# How many throws does a critical-area estimate need?

A polysilicon array has long parallel lines of width $s$ and spacing $s$, treated as periodic. Extra-polysilicon discs of diameter $x$ land uniformly, and a disc that bridges a gap is a fault. The size density is

$$f(x)=(p-1)\,x_0^{p-1}x^{-p},\qquad x\ge x_0,$$

with $p$ = 2.5, an assumed $s$ = 100 nm and an assumed $x_0$ = 50 nm. The centre of a bridging disc has a range $x-s$ within each pitch $2s$, so the fault probability is $P=0$ for $x\le s$, $P=(x-s)/(2s)$ for $s<x<3s$, and $P=1$ for $x\ge 3s$.

**Question.** Sizes are drawn from the density of least variance, recomputed after each change. How does the number of throws $N$ for a relative standard error $\varepsilon$ = 2% respond if, separately,

1. $x_0$ is halved,
2. $p$ rises to 3,
3. an equal area of empty field is added to the placement window, so that $P$ becomes $P/2$ at every size?

## The result to use

Draw $x$ from $g$, place the disc, and score $f/g$ for a fault and 0 otherwise. With $g>0$ wherever $fP>0$, the mean score is $T=\int fP\,dx$, and the critical area is $T$ times the window area. The mean square obeys the Cauchy–Schwarz inequality:

$$\int\frac{f^2P}{g}\,dx\int g\,dx\;\ge\;A^2,\qquad A=\int f\sqrt P\,dx.$$

Equality holds for $g^*=f\sqrt P/A$. The least variance per throw is therefore $A^2-T^2$, and for independent throws

$$N=\frac{v}{\varepsilon^2},\qquad v=\frac{A^2}{T^2}-1,\qquad \frac TA=\int g^*\sqrt P\,dx.$$

Thus $v$ falls when the mean of $\sqrt P$ under $g^*$ rises.

## Reasoning

1. **No change.** For $x_0\le s$, $x_0$ enters $A$ and $T$ through the common factor $x_0^{p-1}$, which cancels in $v$. The absolute variance scales as $x_0^{2(p-1)}=x_0^3$ and drops to 1/8.
2. **More throws.** The new $g^*$ is the old one times $x^{-1/2}$, renormalised. Weight moves to small sizes, where $P$ is lower, so the mean of $\sqrt P$ falls.
3. **More than twice the throws.** $A^2$ halves and $T^2$ quarters, so $v$ becomes $2v+1$. The factor 1/2 cancels in $g^*$, which stays the same.

## Calculation

**Base case.** Put $u=x/s$. Since $\frac23\left(\frac{u-1}{u}\right)^{3/2}$ has the derivative $u^{-5/2}\sqrt{u-1}$,

$$A=\left(\frac{x_0}{s}\right)^{3/2}\left[\frac{2}{3\sqrt3}+\frac{1}{3\sqrt3}\right]=\left(\frac{x_0}{s}\right)^{3/2}\frac1{\sqrt3}.$$

The same split at $u=3$ gives

$$T=\left(\frac{x_0}{s}\right)^{3/2}\left(1-\frac1{\sqrt3}\right),\qquad v=\frac{\sqrt3}{2}.$$

Rounded up to a whole throw, $N$ = 2166.

**Change 1.** The variance per throw falls from 0.0193 to 0.00242, while $N$ stays at 2166.

**Change 2.** For $p=3$, the substitution $u=1+\tan^2\theta$ turns $u^{-3}\sqrt{u-1}\,du$ into $2\sin^2\theta\cos^2\theta\,d\theta$. This gives

$$A=\left(\frac{x_0}{s}\right)^2\left(\frac16+\frac{\sqrt2}{4}\arctan\sqrt2\right),\qquad T=\frac13\left(\frac{x_0}{s}\right)^2.$$

Hence $v$ = 1.29 and $N$ = 3225, a rise of 49%.

**Change 3.** Here $v=\sqrt3+1$ and $N$ = 6831, which is 3.15 times the base value before rounding. The critical area is unchanged, because $T$ halves while the window area doubles. The added empty field therefore costs throws without changing the quantity sought.

$p$ varies along the horizontal axis, and the curves give $N$ before rounding, with and without the added empty field, for $s$ = 100 nm, $x_0$ = 50 nm and $\varepsilon$ = 2%. Both curves rise with $p$, and the one with the empty field stays more than twice as high as the other throughout.

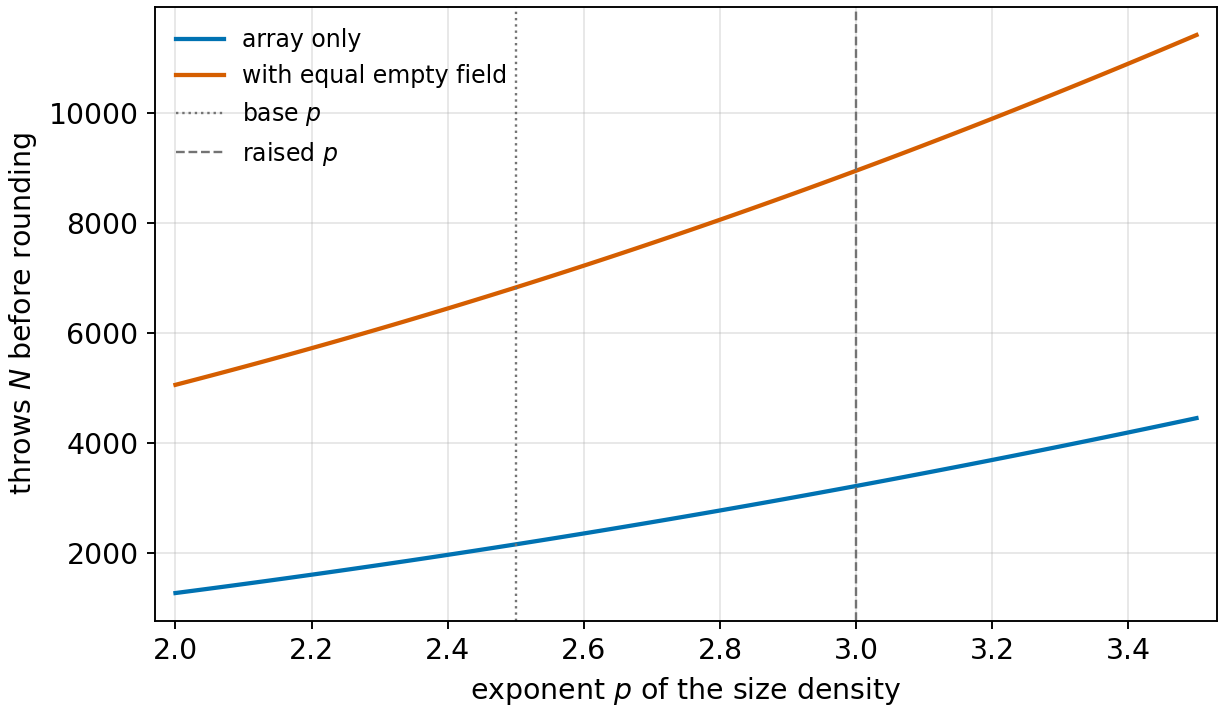

